# Discharge of a floating body through its source junction

## Problem 1. The equation of the body node

**Lecturer:** Take a model n-channel silicon-on-insulator transistor whose body has no contact. Let $V$ be the quasi-Fermi potential of the holes in the body, measured from the source, so that $V>0$ biases the body–source junction forward. We work from four premises.

1. $V$ is uniform over the body, and the body charge $Q$ is a continuous variable.
2. For $t\ge 0$ the source, gate, drain and substrate are held at fixed potentials, and $dQ=C\,dV$ with a constant $C>0$.
3. Charge enters or leaves the body through the source junction and by no other path. For either sign of $V$ the current out of the body is $I(V)=I_0\,[e^{V/(mv_t)}-1]$, with a constant saturation current $I_0>0$ and a constant ideality factor $m>0$.
4. The temperature $T$ is constant. The thermal voltage is $v_t=k_BT/q$, with $k_B$ the Boltzmann constant and $q$ the elementary charge.

The body starts at $V(0)=V_0>0$. Find the equation for $V(t)$ and remove its units.

### Solution

**Student:** The charge leaves through the source junction. Why isn't $C$ just the capacitance of that junction?

**Lecturer:** Represent the coupling of the body to terminal $k$, at potential $V_k$, by a constant capacitance $C_k$. Then $Q=\sum_k C_k(V-V_k)+\text{const}$. With every $V_k$ fixed, $dQ=\left(\sum_k C_k\right)dV$, so $C$ is the sum. The charge on each of these capacitors changes when $V$ falls, and the junction carries the total.

**Student:** Are you deriving the constancy of $C$ from full depletion of the body?

**Lecturer:** No, it is premise 2. Our results apply to a body that satisfies the four premises at all voltages between its starting value and zero. Charge conservation, $dQ/dt=-I$, then gives

$$C\frac{dV}{dt}=-I_0\left[e^{V/(mv_t)}-1\right].\tag{1}$$

Define

$$u=\frac{V}{mv_t},\qquad u_0=\frac{V_0}{mv_t},\qquad s=\frac{t}{\tau},\qquad \tau=\frac{Cmv_t}{I_0}.$$

Dividing Eq. (1) by $I_0$ leaves

$$\frac{du}{ds}=-\left(e^{u}-1\right).\tag{2}$$

**Student:** Your $\tau$ is a resistance $mv_t/I_0$ times a capacitance. Why isn't the answer $V_0e^{-t/\tau}$?

**Lecturer:** Because the resistance depends on the voltage. The differential resistance is $r=(dI/dV)^{-1}=(mv_t/I_0)\,e^{-u}$, so $rC=\tau e^{-u}$, and $\tau$ is the value of this product at zero bias. Moreover $e^u-1>u$ for $u>0$, so Eq. (2) makes $ue^{s}$ a decreasing function of $s$. For $t>0$ the body therefore lies below $V_0e^{-t/\tau}$.

## Problem 2. The law in closed form

**Lecturer:** Solve Eq. (2). Show that the solution exists for all $t\ge0$ and falls monotonically toward zero.

### Solution

**Student:** The equation is nonlinear. Why not drop the $-1$ and integrate the bare exponential?

**Lecturer:** Then $du/ds=-e^u$, with the solution $u=-\ln(e^{-u_0}+s)$. It crosses zero at $s=1-e^{-u_0}$ and continues toward $-\infty$, because the shortened law passes a current $I_0$ at zero bias. The $-1$ is what makes $V=0$ a state of rest. Your attempt does supply a variable, since $e^{-u}$ came out linear in $s$. Keep the $-1$ and put $w=e^{-u}$.

**Student:** The chain rule gives

$$\frac{dw}{ds}=-e^{-u}\frac{du}{ds}=e^{-u}\left(e^u-1\right)=1-w.$$

This equation is linear, and it says that $1-w$ decays as $e^{-s}$:

$$1-e^{-u}=\left(1-e^{-u_0}\right)e^{-s}.\tag{3}$$

**Lecturer:** Solve for $u$ and restore the units. The discharge law is

$$\boxed{V(t)=-mv_t\ln\left[1-\left(1-e^{-V_0/(mv_t)}\right)\exp\left(-\frac{I_0t}{Cmv_t}\right)\right]}\tag{4}$$

**Student:** Could the argument of the logarithm reach zero? And could the substitution have lost a second solution?

**Lecturer:** The factor $1-e^{-u_0}$ lies between 0 and 1. The argument therefore starts at $e^{-u_0}>0$ and rises monotonically toward 1, so $V$ starts at $V_0$, stays positive and falls monotonically toward zero. The map from real $u$ to positive $w$ is one-to-one, and the linear equation has a single solution for a given initial value. Equation (4) is thus the unique solution of Eq. (1), and no term was dropped on the way.

## Problem 3. The time to reach a given level

**Lecturer:** Find the time at which the body reaches a voltage $V$ with $0<V\le V_0$. Then find the time $t_{1/2}$ at which it reaches $V_0/2$.

### Solution

**Student:** I want a route that does not rely on your substitution. Separating the variables in Eq. (2) gives

$$s=\int_u^{u_0}\frac{du'}{e^{u'}-1}.$$

The derivative of $\ln(1-e^{-u'})$ is $1/(e^{u'}-1)$, so

$$t(V)=\tau\ln\frac{1-e^{-u_0}}{1-e^{-u}}.\tag{5}$$

This is Eq. (3) solved for the time. It diverges as $u\to0$, so the body does not reach zero in a finite time.

**Lecturer:** Now put $u=u_0/2$ and use $1-e^{-u_0}=(1-e^{-u_0/2})(1+e^{-u_0/2})$:

$$t_{1/2}=\tau\ln\left(1+e^{-u_0/2}\right).\tag{6}$$

**Student:** That decreases as $V_0$ rises. How can a body with more charge lose half of it sooner?

**Lecturer:** The charge to be removed, $CV_0/2$, grows linearly with $V_0$. The current that removes it is at least $I(V_0/2)$, which grows exponentially. For $u_0\to0$, Eq. (6) tends to $\tau\ln2$, the half-life of a linear circuit with time constant $\tau$. For $u_0\gg1$ it approaches $\tau e^{-u_0/2}$. A single half-life therefore cannot describe the whole discharge: each halving takes longer than the one before it.

## Problem 4. Logarithmic decay first

**Lecturer:** Show that Eq. (4) becomes a logarithmic law for $t\ll\tau$, and bound the error of that law.

### Solution

**Student:** I rearrange Eq. (3) so that the starting value stands in front. With $a=e^{u_0}-1$,

$$e^{-u}=e^{-u_0}+\left(1-e^{-u_0}\right)\left(1-e^{-s}\right)=e^{-u_0}\left[1+a\left(1-e^{-s}\right)\right].$$

Taking the logarithm gives another form of Eq. (4):

$$V=V_0-mv_t\ln\left[1+a\left(1-e^{-s}\right)\right].\tag{7}$$

**Lecturer:** For $s\ll1$ replace $1-e^{-s}$ by $s$. The product $as$ equals $t/t_0$, which defines a second time scale:

$$V_{\log}(t)=V_0-mv_t\ln\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{\tau}{a}=\frac{Cmv_t}{I(V_0)}.\tag{8}$$

The time $t_0$ is what the initial current would need to lower the body by $mv_t$.

**Student:** I object to that replacement. Its error is multiplied by $a$, and $a$ grows exponentially with $V_0$. What keeps the error in $V$ small?

**Lecturer:** The logarithm does. Write $g=1-e^{-s}$, so that $0<g<s$ for $s>0$. Subtracting Eq. (8) from Eq. (7) gives

$$V-V_{\log}=mv_t\ln\frac{1+as}{1+ag}.$$

The fraction exceeds 1. It is less than $s/g$, because cross-multiplying reduces that claim to $g<s$. Furthermore

$$\frac{s}{g}=e^{s/2}\,\frac{s/2}{\sinh(s/2)}<e^{s/2},$$

since $\sinh y>y$ for $y>0$. Hence, for $t>0$,

$$0<V-V_{\log}<mv_t\,\frac{t}{2\tau}=\frac{I_0t}{2C}.\tag{9}$$

The bound contains neither $a$ nor $V_0$.

**Student:** Then is the curve a straight line against $\log_{10}t$ from the very start?

**Lecturer:** No. Differentiating Eq. (8) gives

$$-\frac{dV_{\log}}{d\log_{10}t}=mv_t\ln10\;\frac{t}{t+t_0}.$$

For $t\ll t_0$ this slope tends to zero, and the first-order expansion of Eq. (8) is the linear ramp $V_0-I(V_0)\,t/C$. For $t_0\ll t\ll\tau$ the body loses $mv_t\ln10$ in each decade of time. The two scales are $\log_{10}(\tau/t_0)=\log_{10}a$ decades apart, so a logarithmic stage requires $e^{u_0}\gg1$.

## Problem 5. Exponential decay last

**Lecturer:** Find the form of Eq. (4) at late times, with its amplitude and a bound on its error.

### Solution

**Student:** Put $x=(1-e^{-u_0})\,e^{-s}$. Since $0<x<1$, the series of the logarithm converges:

$$V=-mv_t\ln(1-x)=mv_t\left(x+\frac{x^2}{2}+\frac{x^3}{3}+\dots\right).$$

Its first term is

$$V_{\exp}(t)=mv_t\left(1-e^{-u_0}\right)e^{-t/\tau}.\tag{10}$$

But infinitely many positive terms follow. How late is late enough to discard them?

**Lecturer:** Divide the series by its first term. What remains beyond 1 is $x/2+x^2/3+\dots$, and no coefficient in it exceeds $1/2$. Comparison with a geometric series, followed by $x<e^{-s}$, gives for $t>0$

$$0<\frac{V}{V_{\exp}}-1<\frac{x}{2(1-x)}<\frac{1}{2\left(e^{t/\tau}-1\right)}.\tag{11}$$

For $t\gg\tau$ the relative error thus falls exponentially, whatever the value of $V_0$.

**Student:** So the time constant is $\tau$ after all, as I proposed in Problem 1. Yet Eq. (10) does not return to $V_0$ at $t=0$. Where has the rest of the voltage gone?

**Lecturer:** The amplitude $mv_t(1-e^{-u_0})$ is smaller than both $V_0$ and $mv_t$. For $u_0\ll1$ it approaches $V_0$, and your linear circuit is recovered, because $e^u-1$ then approaches $u$ throughout the discharge. For $u_0\gg1$ it approaches $mv_t$. The rest was removed while the product $rC=\tau e^{-u}$ was shorter than $\tau$, and an extrapolation with the fixed time constant $\tau$ misses that part.

## Problem 6. One curve for every positive start

**Lecturer:** Show that all discharges with $V_0>0$ are time-shifted pieces of one curve. Locate the change from logarithmic to exponential decay, and bound the lead of a body that starts higher.

### Solution

**Student:** The starting voltage enters Eq. (3) through a factor between 0 and 1, which I can write as $e^{-t_*/\tau}$ with

$$t_*=-\tau\ln\left(1-e^{-u_0}\right)>0.$$

With $\sigma=(t+t_*)/\tau$, Eq. (3) becomes

$$e^{-u}+e^{-\sigma}=1.\tag{12}$$

Therefore $V(t)=V_\infty(t+t_*)$, where

$$V_\infty(t)=-mv_t\ln\left(1-e^{-t/\tau}\right)$$

is the limit of Eq. (4) for $V_0\to\infty$. But this curve is smooth. What singles out a point on it as the crossover?

**Lecturer:** Its symmetry. Equation (12) is unchanged when $u$ and $\sigma$ are exchanged. For $\sigma\ll1$ it gives $u\approx-\ln\sigma$, the logarithmic branch. For $u\ll1$ it gives $\sigma\approx-\ln u$, the exponential branch. The two branches are mirror images, and we define the crossover as the point $u=\sigma=\ln2$ on the mirror line. There the junction current equals $I_0$. For a body that starts above this point, Eq. (5) gives

$$V_c=mv_t\ln2,\qquad t_c=\tau\ln\left[2\left(1-e^{-u_0}\right)\right].\tag{13}$$

**Student:** A body that starts higher stays higher, because its shift $t_*$ is smaller. Can't I then hold a given level as long as I like by charging the body enough?

**Lecturer:** No. Since $V_\infty$ decreases and $t_*>0$, every such discharge lies below $V_\infty(t)$. By Eq. (5) the time to reach a level $u$ is less than $-\tau\ln(1-e^{-u})$, however large $V_0$ is. The gap to the limiting curve is

$$V_\infty(t)-V(t)=mv_t\ln\left[1+\frac{e^{-u_0}}{e^{s}-1}\right]<mv_t\,\frac{t_0}{t}.\tag{14}$$

The inequality uses $\ln(1+y)<y$ for $y>0$, then $e^s-1>s$, and finally $\tau e^{-u_0}<t_0$. Any body that starts above $V_0$ lies between $V(t)$ and $V_\infty(t)$. Its lead over our body is therefore less than $mv_t\,t_0/t$, so for $t\gg t_0$ the lead is small compared with $mv_t$.

## Problem 7. A body that starts below the source

**Lecturer:** Start the body at $-V_0$, with $V_0>0$ and $u_0=V_0/(mv_t)$ as before. Find the time $t_{1/2}^{-}$ it needs to reach $-V_0/2$.

### Solution

**Student:** The capacitance and the charge to be moved are the same as in Problem 3. Why should the time differ?

**Lecturer:** Because $I(V)$ is not an odd function. The derivation of Eq. (3) did not use the sign of the starting voltage, so replace $u_0$ by $-u_0$ there:

$$V(t)=-mv_t\ln\left[1+\left(e^{u_0}-1\right)e^{-t/\tau}\right].$$

The argument falls monotonically from $e^{u_0}$ toward 1, so $V$ rises toward zero from below.

**Student:** The same replacement in Eq. (6) gives

$$t_{1/2}^{-}=\tau\ln\left(1+e^{u_0/2}\right)=\frac{\tau u_0}{2}+\tau\ln\left(1+e^{-u_0/2}\right)=\frac{CV_0}{2I_0}+t_{1/2}.\tag{15}$$

**Lecturer:** Under reverse bias premise 3 keeps the magnitude of the current below $I_0$. Moving the charge $CV_0/2$ must then take longer than $CV_0/(2I_0)$, and Eq. (15) shows that the excess equals the forward half-time.

## Problem 8. A body of 0.1 fF

**Lecturer:** A model body has $C$ = 0.1 fF and $I_0$ = 10⁻¹⁷ A, and it starts at $V_0$ = 0.5 V. The temperature is 300 K, and the ideality factor has the assumed value $m$ = 1. Find the time scales, tabulate the discharge against its two limiting forms, and find the times to reach $V_0/2$, the crossover and 10 mV.

### Solution

**Student:** The voltage scale is $mv_t$ = 25.9 mV, so $u_0$ = 19.34. The slow time scale is $\tau$ = 0.259 s. The initial current is $I(V_0)$ = 2.51 nA, which makes the fast scale $t_0$ = 1.03 ns. The two scales are 8.4 decades apart, and between them the logarithmic law has a slope of 59.5 mV per decade. Equations (4), (8) and (10) give:

| $t$ | $V$ (mV) | $V_{\log}$ (mV) | $V_{\exp}$ (mV) |
|---|---|---|---|
| 1 ns | 482.46 | 482.46 | 25.85 |
| 100 ns | 381.45 | 381.45 | 25.85 |
| 1 ms | 143.66 | 143.61 | 25.75 |
| 0.1 s | 29.39 | 24.55 | 17.56 |
| 1 s | 0.546 | -34.97 | 0.540 |

The logarithmic law has turned negative in the last row. Doesn't that contradict Problem 4?

**Lecturer:** It obeys Eq. (9), whose bound has grown to 50 mV by that time. At 1 ms the same bound is 0.050 mV, and between the second and third rows the full solution loses 59.4 mV per decade. In the last row the exponential form takes over: $V$ exceeds $V_{\exp}$ by 1.06 percent, within the outer bound of 1.07 percent from Eq. (11).

A straight descent of 59.5 mV per decade fills most of the interval between $t_0$ and $\tau$ when we plot $V$ against logarithmic time, here with its two limiting forms for $C$ = 0.1 fF, $I_0$ = 10⁻¹⁷ A, $V_0$ = 0.5 V, $T$ = 300 K and $m$ = 1. The logarithmic law follows both the flat start and this descent, but it continues through zero near $\tau$. There the full solution bends away and joins $V_{\exp}$, which never exceeds 25.9 mV and so describes only the tail of the discharge.

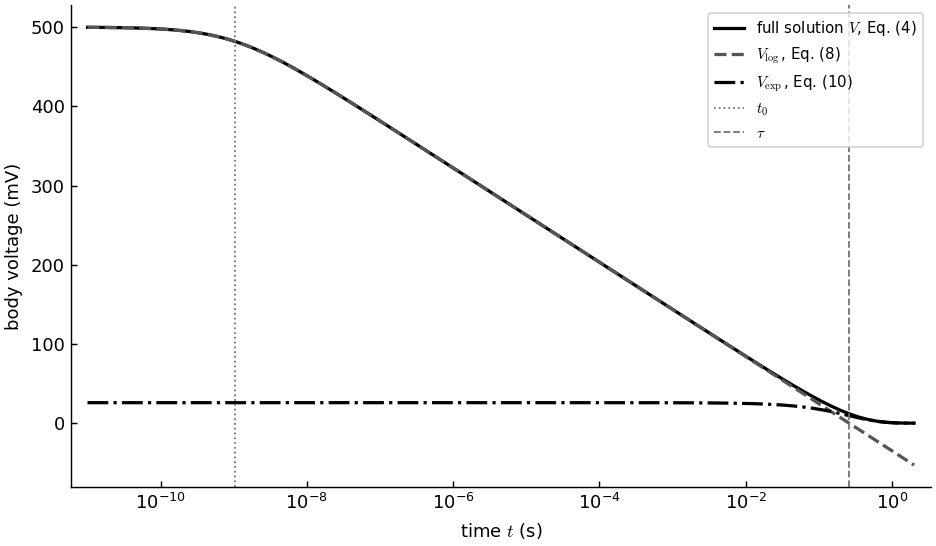

**Student:** One elementary charge shifts this body by $q/C$ = 1.60 mV, and the last entry for $V$ is smaller than that. What does the entry mean?

**Lecturer:** It is the value of the continuous variable of premise 1. The excess charge $CV$ of the model falls from 312 elementary charges at the start to 0.34 in that row. Equation (4) describes this variable and makes no statement about the passage of single carriers.

**Student:** And how much rests on the assumed ideality factor?

**Lecturer:** At fixed $C$, $I_0$ and $V_0$, the factor $m$ enters $\tau$ linearly, but it enters Eq. (6) through an exponent as well. With the assumed value $m$ = 2 instead, $\tau$ becomes 0.517 s, while $t_{1/2}$ grows by a factor of 251. The times we quote belong to the model with $m$ = 1.

**Student:** For that model Eq. (6) gives $t_{1/2}$ = 1.63 × 10⁻⁵ s. Equation (13) puts the crossover at $V_c$ = 17.9 mV and $t_c$ = 0.179 s, and Eq. (5) gives 0.294 s to reach 10 mV. Would a different start change those last two times?

**Lecturer:** A higher start would delay each of them by less than $t_*$ = 1.03 ns, because the shift of Problem 6 cannot fall below zero. By Eq. (14) it would raise the voltage at 100 ns by less than 0.266 mV. A start at $-V_0$, by contrast, would need 2.50 s to recover halfway, by Eq. (15). From 0.5 V, the body thus gives up half its voltage in 1.63 × 10⁻⁵ s on the logarithmic branch, passes the crossover at 0.179 s, and then approaches the source potential exponentially with the time constant 0.259 s.